# Worst-case error hidden behind a benchmarked over-rotation

## Problem

A model hole-spin qubit in a germanium quantum dot is controlled by short pulses. Each pulse heats the dot and shifts the spin's precession frequency, so the spin over-rotates about a fixed axis after every gate.

(a) Express the average infidelity $r$ of an error by its action on the Bloch vector, and evaluate it for an over-rotation by $\theta$ and for a Pauli error of total probability $p$.

(b) Show that randomised benchmarking gives the same averaged decay for both errors when their $r$ is the same.

(c) Find the half-diamond-norm error of the over-rotation.

(d) Find the half-diamond-norm error of the Pauli error, and compare the two at equal $r$.

(e) Show that random Pauli gates around the over-rotation turn it into a Pauli error of the same $r$.

(f) Evaluate the results for a frequency shift that decays after each pulse.

## Premises and conventions

1. The qubit is a two-level system with Pauli matrices $\sigma_1,\sigma_2,\sigma_3$. Its state is $\rho=\tfrac12(1+\mathbf m\cdot\boldsymbol\sigma)$ with $|\mathbf m|\le 1$, and $|\mathbf m|=1$ for a pure state.

2. An actual gate is the ideal unitary gate followed by an error channel $\Lambda$, which is the same for every gate.

3. The over-rotation is $\Lambda_U(\rho)=U\rho U^\dagger$ with
$$U=e^{-i\theta\,\mathbf n\cdot\boldsymbol\sigma/2}=c-is\,\mathbf n\cdot\boldsymbol\sigma,\qquad c=\cos\tfrac{\theta}{2},\quad s=\sin\tfrac{\theta}{2},$$
where $|\mathbf n|=1$ and $0\le\theta\le\pi$. The second form follows from $(\mathbf n\cdot\boldsymbol\sigma)^2=1$. An under-rotation is covered by reversing $\mathbf n$.

4. The Pauli error is
$$\Lambda_P(\rho)=(1-p)\rho+\sum_{k=1}^3p_k\,\sigma_k\rho\,\sigma_k,\qquad p=\sum_kp_k\le 1,\quad p_k\ge0 .$$

5. The average infidelity is
$$r=1-\int d\psi\,\langle\psi|\Lambda(|\psi\rangle\langle\psi|)|\psi\rangle,$$
with the pure states distributed uniformly over the Bloch sphere.

6. The half-diamond-norm error is
$$\varepsilon(\Lambda)=\tfrac12\|\Lambda-\mathrm{id}\|_\diamond=\max_{\rho}\tfrac12\big\|(\Lambda\otimes\mathrm{id})(\rho)-\rho\big\|_1 ,$$
where $\rho$ runs over the joint states of the qubit and an ancilla of any finite dimension, and $\|A\|_1=\mathrm{Tr}\sqrt{A^\dagger A}$.

By Helstrom's theorem, half the trace norm of the difference of two states is the largest difference that a measurement outcome can have in its probability. So $\varepsilon$ is the largest change in an outcome probability that one use of the faulty gate can cause, maximised over inputs and measurements. The ideal gate maps the set of input states onto itself, so comparing the actual gate with the ideal gate gives the same $r$ and $\varepsilon$ as comparing $\Lambda$ with the identity.

## (a) Average infidelity

Both channels leave the fully mixed state unchanged, so each acts on the Bloch vector as a linear map $\mathbf m\mapsto E\mathbf m$ with a real $3\times3$ matrix $E$. For a pure input, $\mathrm{Tr}\,\sigma_j\sigma_k=2\delta_{jk}$ gives
$$\langle\psi|\Lambda(|\psi\rangle\langle\psi|)|\psi\rangle=\tfrac12\left(1+\mathbf m\cdot E\mathbf m\right).$$
On the unit sphere the average of $m_jm_k$ is $\delta_{jk}/3$: the off-diagonal averages vanish by reflection, and the three diagonal ones are equal and sum to 1. Therefore
$$r=\tfrac12\left(1-\tfrac13\mathrm{Tr}\,E\right).\tag{1}$$

**Over-rotation.** Here $E$ is a spatial rotation by $\theta$, which has $\mathrm{Tr}\,E=1+2\cos\theta$. Equation (1) gives
$$r=\frac{1-\cos\theta}{3}=\frac23\sin^2\frac{\theta}{2}.\tag{2}$$

**Pauli error.** Conjugation by $\sigma_k$ keeps the component $m_k$ and reverses the other two, so its matrix has trace $-1$. Hence
$$\mathrm{Tr}\,E=3(1-p)-p=3-4p,\qquad r=\frac{2p}{3}.\tag{3}$$

The two errors have the same $r$ exactly when $p=\sin^2(\theta/2)$.

## (b) What the benchmark records

Draw $N$ gates independently and uniformly from the single-qubit Clifford group. On the Bloch vector these gates are the rotations $O_1,\dots,O_N$ that map the set of directions $\pm x,\pm y,\pm z$ onto itself. A last gate inverts the ideal sequence. Preparation, last gate and measurement are taken as ideal.

Define $Q_0=1$ and $Q_j=O_j\cdots O_1$. Then $O_j=Q_jQ_{j-1}^{T}$, and the inverting gate is $Q_N^T$. The whole sequence acts as
$$Q_N^TE\,O_N\cdots E\,O_2\,E\,O_1=\left(Q_N^TEQ_N\right)\cdots\left(Q_2^TEQ_2\right)\left(Q_1^TEQ_1\right).$$
Since $O_j$ is uniform and independent of the earlier gates, $Q_j=O_jQ_{j-1}$ is uniform and independent of $Q_1,\dots,Q_{j-1}$. The average of the product is then the product of the averages, $\bar E^{\,N}$, where $\bar E$ is the mean of $Q^TEQ$ over the group.

The matrix $\bar E$ follows from symmetry:

- Replacing $Q$ by $QO$ relabels the terms of the mean, so $O^T\bar EO=\bar E$ for every $O$ in the group.
- The half-turns about the coordinate axes reverse the sign of each off-diagonal element in at least one case. All off-diagonal elements are therefore zero.
- The third-turn about $(1,1,1)$ permutes the axes cyclically. The diagonal elements are therefore equal.

So $\bar E=\lambda\,1$. The trace is unchanged by $E\mapsto Q^TEQ$, and with (1)
$$\lambda=\tfrac13\mathrm{Tr}\,E=1-2r .$$
For a pure initial state, the averaged probability of finding that state again is
$$P_N=\tfrac12\left[1+(1-2r)^N\right].\tag{4}$$
The error enters (4) through $r$ alone. An over-rotation and a Pauli error with equal $r$ give the same averaged curve for every $N$.

## (c) Worst-case error of the over-rotation

**Reduction to pure states.** A mixed joint state is a weighted mean of pure ones. By the triangle inequality, its trace distance cannot exceed the largest one among those pure states. The maximum is therefore reached on a pure state $|\Psi\rangle$.

**Trace distance of two pure states.** Let $A=|a\rangle\langle a|-|b\rangle\langle b|$ with normalised vectors. $A$ is Hermitian, has trace zero and has rank at most 2, so its possibly non-zero eigenvalues are $\pm\mu$ with $\mu\ge0$. From
$$2\mu^2=\mathrm{Tr}\,A^2=2-2|\langle a|b\rangle|^2$$
it follows that
$$\tfrac12\|A\|_1=\mu=\sqrt{1-|\langle a|b\rangle|^2}.$$

**Overlap.** Take $|b\rangle=|\Psi\rangle$ and $|a\rangle=(U\otimes1)|\Psi\rangle$. The overlap depends only on the reduced qubit state, whose Bloch vector is $\mathbf m$:
$$\langle\Psi|U\otimes1|\Psi\rangle=\mathrm{Tr}\left[\tfrac12(1+\mathbf m\cdot\boldsymbol\sigma)\,U\right]=c-is\,\mathbf n\cdot\mathbf m .$$
With $c^2+s^2=1$ the trace distance becomes
$$\sqrt{1-c^2-s^2(\mathbf n\cdot\mathbf m)^2}=s\sqrt{1-(\mathbf n\cdot\mathbf m)^2}\le s .\tag{5}$$
Equality holds for $\mathbf n\cdot\mathbf m=0$. This condition is met by a pure qubit state whose Bloch vector is perpendicular to the rotation axis, so no entanglement with an ancilla is needed. Hence, using (2) and $s\ge0$,
$$\boxed{\;\varepsilon(\Lambda_U)=\sin\frac{\theta}{2}=\sqrt{\frac{3r}{2}}\;}\tag{6}$$

**A measurement that reaches the bound.** Let $\mathbf n=\hat z$ and start with $\mathbf m=\hat x$. The error turns it into $\mathbf m'=(\cos\theta,\sin\theta,0)$, so that
$$\mathbf m'-\mathbf m=2s\,(-s,\,c,\,0).$$
Measure the spin along the unit vector $\mathbf u=(-s,c,0)$. The probability of the outcome "up" is $\tfrac12(1+\mathbf u\cdot\mathbf m)$ without the error and $\tfrac12(1+\mathbf u\cdot\mathbf m')$ with it. The change is
$$\tfrac12\,\mathbf u\cdot(\mathbf m'-\mathbf m)=s,$$
which equals (6). It is linear in $s$, whereas the infidelity (2) is quadratic in $s$.

## (d) Worst-case error of the Pauli error

**Upper bound.** For every joint state $\rho$, with $\sigma_k$ acting on the qubit,
$$(\Lambda_P\otimes\mathrm{id})(\rho)-\rho=\sum_kp_k\left(\sigma_k\rho\,\sigma_k-\rho\right).$$
Half the trace norm of a difference of two states is at most 1. The triangle inequality then gives $\varepsilon(\Lambda_P)\le\sum_kp_k=p$.

**The bound is reached.** Take $|\Phi\rangle=(|00\rangle+|11\rangle)/\sqrt2$, whose reduced qubit state is $\tfrac12 1$. The vectors $|\Phi_k\rangle=(\sigma_k\otimes1)|\Phi\rangle$ satisfy
$$\langle\Phi|\Phi_k\rangle=\tfrac12\mathrm{Tr}\,\sigma_k=0,\qquad \langle\Phi_j|\Phi_k\rangle=\tfrac12\mathrm{Tr}\,\sigma_j\sigma_k=\delta_{jk}.$$
The difference of output and input is therefore diagonal in these four vectors, with eigenvalues $-p,p_1,p_2,p_3$. Half the sum of their absolute values is $p$. With (3),
$$\boxed{\;\varepsilon(\Lambda_P)=p=\frac{3r}{2}\;}\tag{7}$$

**Comparison at equal $r$.** For $0<\theta<\pi$, equations (6) and (7) give
$$\frac{\varepsilon(\Lambda_U)}{\varepsilon(\Lambda_P)}=\sqrt{\frac{2}{3r}}=\frac{1}{\sin(\theta/2)}>1 .\tag{8}$$
The ratio grows without bound as $r\to0$. If the over-rotation is to meet a worst-case target $\varepsilon_0$, its infidelity must satisfy $r\le\tfrac23\varepsilon_0^2$. For the Pauli error the condition is $r\le\tfrac23\varepsilon_0$.

The plot below shows the worst-case errors (6) and (7) against the average infidelity $r$, with both axes logarithmic. The line of the over-rotation has half the slope of the line of the Pauli error, so the gap between them widens as $r$ falls. The two lines meet only at the right-hand end, where $r$ approaches 2/3 and $\theta$ approaches $\pi$.

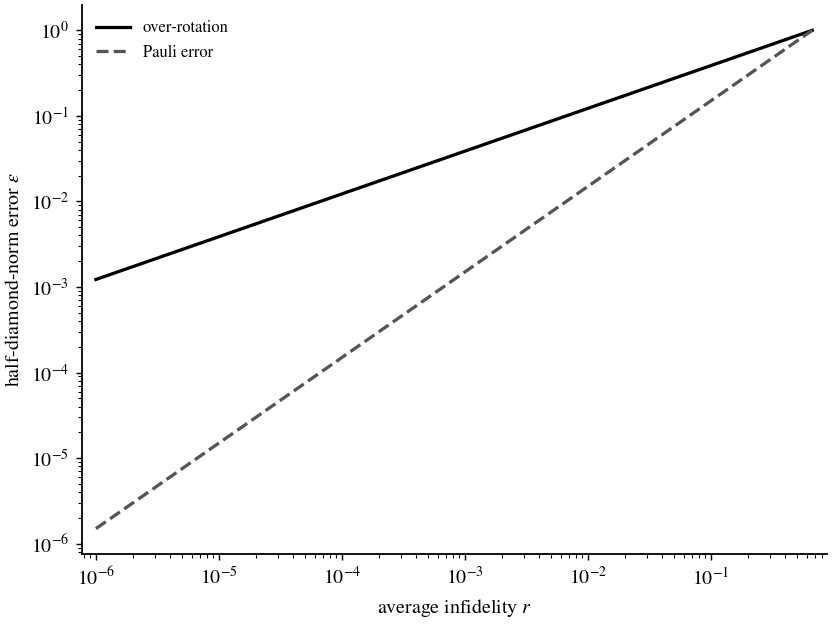

## (e) Turning the over-rotation into a Pauli error

Apply an ideal gate $S$, drawn with equal probability from $\{1,\sigma_1,\sigma_2,\sigma_3\}$, before the over-rotation and again after it. Since $S\sigma_kS=\eta_k\sigma_k$ with $\eta_k=\pm1$,
$$SUS=c-is\sum_k\eta_kn_k\sigma_k .$$
The sign triples $(\eta_1,\eta_2,\eta_3)$ for the four choices are
$$(+,+,+),\quad(+,-,-),\quad(-,+,-),\quad(-,-,+).$$
Their averages are $\overline{\eta_k}=0$ and $\overline{\eta_j\eta_k}=\delta_{jk}$. In the average of $(SUS)\rho(SUS)^\dagger$ the terms linear in $s$ and the products with $j\ne k$ cancel:
$$\overline{(SUS)\,\rho\,(SUS)^\dagger}=c^2\rho+s^2\sum_kn_k^2\,\sigma_k\rho\,\sigma_k .\tag{9}$$
This is a Pauli error with $p_k=s^2n_k^2$ and $p=s^2$. By (3) it has $r=\tfrac23s^2$, the value of the over-rotation. The randomisation leaves $r$ unchanged and lowers the worst-case error of the averaged channel from $s$ to $s^2$.

## (f) Numerical illustration: frequency shift after a heating pulse

**Model.** Each pulse performs its ideal gate in negligible time by premise. A wait of $T=$ 100 ns follows every pulse except the inverting one, after which the spin is measured at once. During the wait the precession frequency is $f_0+\delta f(t)$ with
$$\delta f(t)=\delta f_0\,e^{-t/\tau},$$
where $t$ runs from the end of the pulse. The initial shift $\delta f_0=$ 100 kHz and the decay time $\tau=$ 200 ns are assumed parameters. The shift starts from the same $\delta f_0$ after each pulse. The results are those of this model.

**Angle.** In the frame rotating at $f_0$ the Hamiltonian during the wait is $\tfrac12h\,\delta f(t)\,\sigma_3$. It commutes with itself at different times, so the evolution is $e^{-i\theta\sigma_3/2}$ with
$$\theta=2\pi\int_0^T\delta f(t)\,dt=2\pi\,\delta f_0\,\tau\left(1-e^{-T/\tau}\right).$$
This is an over-rotation about $\mathbf n=\hat z$, with $\theta=$ 0.0494 rad, which lies between 0 and $\pi$ as premise 3 requires.

**Errors.** Equations (2), (4), (6) and (7) give the following values, with the benchmark evaluated at $N=$ 100 gates.

| Quantity | Over-rotation | Pauli error of equal $r$ |
|---|---|---|
| Average infidelity $r$ | 4.07 × 10⁻⁴ | 4.07 × 10⁻⁴ |
| Averaged survival probability $P_N$ | 0.9609 | 0.9609 |
| Half-diamond-norm error $\varepsilon$ | 0.0247 | 6.11 × 10⁻⁴ |

The first two rows coincide, so the averaged benchmark cannot tell the errors apart. The worst-case errors differ by the factor (8), which is 40.5 here. For a spin prepared along $\hat x$ and measured along $\mathbf u$, one heated wait changes the outcome probability by 0.0247, although the benchmark reports an infidelity of 4.07 × 10⁻⁴.